# Development of a deep trench: from linear to square-root growth

**Question.** A trench is developed into a photosensitive polybenzoxazole precursor film by aqueous tetramethylammonium hydroxide (TMAH). The floor dissolves at a rate proportional to the base concentration there, and the base reaches the floor by diffusion down the trench.

(a) Find the base concentration at the floor when the trench has depth $h$.
(b) Find the relation between depth and time, and solve it for $h(t)$.
(c) Show that growth passes from linear to square-root in time.
(d) Find the first correction in the ratio of bath concentration to base demand.
(e) Find the time to develop through a film of thickness 10 µm.

## Premises and conventions

1. The trench has vertical, inert, impermeable walls and a flat floor. The coordinate $x$ runs from the mouth, $x=0$, to the floor, $x=h(t)$, with $h(0)=0$.
2. The stirred bath holds the mouth at concentration $c_0$. Dissolved polymer keeps the volume it had in the film, so the liquid in the trench is at rest. Base moves there by Fick's law with a constant effective diffusion coefficient $D$.
3. The floor recedes by first-order surface dissolution,
$$\frac{dh}{dt}=k\,c_s,\qquad c_s=c(h,t).$$
Concentrations are amounts per volume of trench liquid, so $k$ has the unit $\mathrm{m^4\,mol^{-1}\,s^{-1}}$.
4. Dissolving unit volume of film consumes an amount $s$ of base. Base is consumed nowhere else.
5. The ratio $\varepsilon=c_0/s$ is small. Parts (a) to (c) keep the leading order in $\varepsilon$; part (d) finds the next.

## (a) Concentration at the floor

**Balance at the moving floor.** In the liquid, $\partial c/\partial t=D\,\partial^2c/\partial x^2$. The total base in the trench, per unit area, changes by inflow at the mouth and consumption at the floor:
$$\frac{d}{dt}\int_0^h c\,dx=-D\left.\frac{\partial c}{\partial x}\right|_0-s\frac{dh}{dt}.$$
The left side equals
$$c_s\frac{dh}{dt}+\int_0^h D\frac{\partial^2c}{\partial x^2}dx
=c_s\frac{dh}{dt}+D\left.\frac{\partial c}{\partial x}\right|_h-D\left.\frac{\partial c}{\partial x}\right|_0 .$$
Equating the two gives
$$-D\left.\frac{\partial c}{\partial x}\right|_h=(s+c_s)\frac{dh}{dt}.$$
The arriving base supplies the reaction, $s$, and fills the newly opened volume, $c_s$.

**Scaling.** Define
$$\ell=\frac{D}{ks},\qquad H=\frac h\ell,\qquad \xi=\frac xh,\qquad c=c_0\,C(\xi,H).$$
Depth can replace time as a variable because $h$ increases steadily while $c_s>0$. With $C_s=C(1,H)$ and $dh/dt=kc_0C_s$, the chain rule gives
$$\frac{\partial c}{\partial t}=kc_0^2C_s\left(\frac1\ell\frac{\partial C}{\partial H}-\frac{\xi}{h}\frac{\partial C}{\partial\xi}\right).$$
Insert this in the diffusion equation and multiply by $h^2/(Dc_0)$. Since $kc_0\ell/D=c_0/s=\varepsilon$,
$$\varepsilon\,C_s\left(H^2\frac{\partial C}{\partial H}-H\xi\frac{\partial C}{\partial\xi}\right)=\frac{\partial^2C}{\partial\xi^2}.$$
The boundary conditions become
$$C(0,H)=1,\qquad -\left.\frac{\partial C}{\partial\xi}\right|_{1}=H\,C_s(1+\varepsilon C_s).$$

**Leading order.** For $\varepsilon\to0$ the profile obeys $\partial^2C/\partial\xi^2=0$. This is the quasi-steady state: the profile is straight at each depth. Thus $C=1-(1-C_s)\xi$, and the floor condition gives $1-C_s=HC_s$. Hence
$$C_s=\frac1{1+H},\qquad\boxed{c_s=\frac{c_0}{1+ksh/D}}.$$
In the original variables, the floor condition is the equality of supply and demand, $D(c_0-c_s)/h=s\,k\,c_s$.

## (b) Depth and time

Insert $c_s$ into the dissolution law:
$$\frac{dh}{dt}=\frac{kc_0}{1+ksh/D}.$$
Separate the variables and integrate from $h=0$ at $t=0$:
$$\int_0^h\left(1+\frac{ksh'}{D}\right)dh'=kc_0\int_0^t dt'.$$
Therefore
$$\boxed{h+\frac{ks}{2D}h^2=kc_0t}.$$
Division by $kc_0$ splits the development time into two parts,
$$t=\frac{h}{kc_0}+\frac{s h^2}{2Dc_0}.$$
The first is the time that surface dissolution would take at the full bath concentration. The second is the time added by diffusion, and it does not contain $k$.

To solve for depth, define
$$t_0=\frac{\ell}{kc_0}=\frac{D}{k^2sc_0}.$$
The relation becomes $H+H^2/2=t/t_0$, or $(1+H)^2=1+2t/t_0$. The root with $H\ge0$ is
$$\boxed{h(t)=\frac{D}{ks}\left[\sqrt{1+\frac{2k^2sc_0t}{D}}-1\right]}.$$

## (c) The two growth laws

For $t\ll t_0$, $\sqrt{1+2t/t_0}-1\to t/t_0$, so
$$h\to\frac{\ell t}{t_0}=kc_0t.$$
For $t\gg t_0$, the square root tends to $\sqrt{2t/t_0}$, and $\ell^2/t_0=Dc_0/s$, so
$$h\to\sqrt{\frac{2Dc_0t}{s}}.$$
The passage between them is measured by the local exponent $n=d\ln h/d\ln t$. From $t/t_0=H+H^2/2$,
$$n=\frac{t}{h}\frac{dh}{dt}=\frac{H+H^2/2}{H(1+H)}=\frac{2+H}{2+2H}.$$
It falls steadily from 1 at $H=0$ towards $1/2$ as $H\to\infty$. At $h=\ell=D/(ks)$ it is $3/4$, midway between the two laws, so $\ell$ is the crossover depth.

Depth in units of $\ell$ is plotted against $t/t_0$ on logarithmic axes, at leading order in $\varepsilon$, together with the two limiting laws. The full curve leaves the linear law as the depth nears $\ell$ and then approaches the square-root law, staying below both throughout.

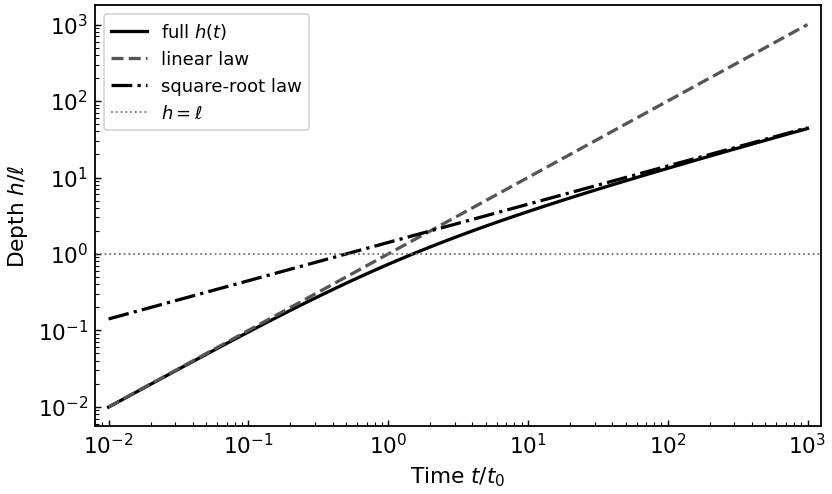

## (d) First correction in $c_0/s$

Write $C=C_0+\varepsilon C_1+\dots$, where $C_0=1-q\xi$ and $q=H/(1+H)$. The terms of order $\varepsilon$ in the diffusion equation give
$$\frac{\partial^2C_1}{\partial\xi^2}
=\frac1{1+H}\left[-\frac{H^2\xi}{(1+H)^2}+\frac{H^2\xi}{1+H}\right]
=q^3\xi .$$
With $C_1(0,H)=0$, integration yields $C_1=q^3\xi^3/6+b\,\xi$. The floor condition at this order is
$$-\left.\frac{\partial C_1}{\partial\xi}\right|_1=H\left[C_1(1,H)+\frac1{(1+H)^2}\right],$$
that is,
$$-\frac{q^3}{2}-b=H\left[\frac{q^3}{6}+b+\frac1{(1+H)^2}\right].$$
Solving for $b$,
$$b=-\frac1{1+H}\left[\frac{q^3}{2}+\frac{Hq^3}{6}+\frac{H}{(1+H)^2}\right].$$
Add $q^3/6$ and use $H/(1+H)^2=q(1-q)$:
$$C_1(1,H)=-\frac1{1+H}\left[\frac{q^3}{3}+q-q^2\right]
=-\frac{1-(1-q)^3}{3(1+H)}.$$
Since $1-q=1/(1+H)$, the rate to first order is
$$\frac{dh}{dt}=\frac{kc_0}{1+H}\left\{1-\frac{\varepsilon}{3}\left[1-\frac1{(1+H)^3}\right]\right\}.$$
The square bracket lies between 0 and 1. At first order, then, the fractional loss of rate is below $\varepsilon/3$ at every depth.

Inverting the rate to the same order and integrating over depth gives
$$t=t_0\left\{H+\frac{H^2}{2}+\frac{\varepsilon}{3}\left[H+\frac{H^2}{2}-\frac{H}{1+H}\right]\right\}.$$

**Check at great depth.** As $H\to\infty$, $c_s/c_0\to0$. The diffusion equation with $c(0,t)=c_0$ and $c(h,t)=0$ then has the similarity solution
$$c=c_0\left[1-\frac{\operatorname{erf}\!\left(x/2\sqrt{Dt}\right)}{\operatorname{erf}\lambda}\right],\qquad h=2\lambda\sqrt{Dt}.$$
The floor balance $-D\,\partial c/\partial x|_h=s\,dh/dt$ requires
$$\sqrt\pi\,\lambda e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon.$$
For small $\lambda$ the left side is $2\lambda^2(1+2\lambda^2/3+\dots)$, so $2\lambda^2=\varepsilon(1-\varepsilon/3+\dots)$. Thus
$$h\frac{dh}{dt}=2\lambda^2D=\frac{Dc_0}{s}\left(1-\frac{\varepsilon}{3}+\dots\right),$$
which agrees with the deep-trench limit of the corrected rate.

## (e) Numerical illustration

The film thickness is 10 µm and the TMAH concentration in the bath is $c_0=$ 260 mol/m³. The model's assumed parameters are:

- base demand $s=$ 4000 mol/m³;
- rate coefficient $k=$ 10⁻⁹ $\mathrm{m^4\,mol^{-1}\,s^{-1}}$;
- effective diffusion coefficient $D=$ 5 × 10⁻¹¹ m²/s.

The small ratio is $\varepsilon=c_0/s=$ 0.0650. The crossover depth is
$$\ell=\frac{D}{ks},$$
which equals 12.5 µm. At the bottom of the film $H=$ 0.800, so the trench ends its development in the crossover region, with local exponent $n=$ 0.778.

| Quantity | Expression | Value |
|---|---|---|
| Initial rate | $kc_0$ | 0.260 µm/s |
| Rate at full depth | $kc_0/(1+H)$ | 0.144 µm/s |
| Floor concentration at full depth | $c_0/(1+H)$ | 144 mol/m³ |
| Surface-dissolution part of the time | $h/(kc_0)$ | 38.5 s |
| Diffusion part of the time | $sh^2/(2Dc_0)$ | 15.4 s |

The two parts add up to the leading-order development time, **53.8 s**. The first correction from part (d) raises it to 54.5 s, an increase of 1.3 %. These times belong to the model with the assumed parameters.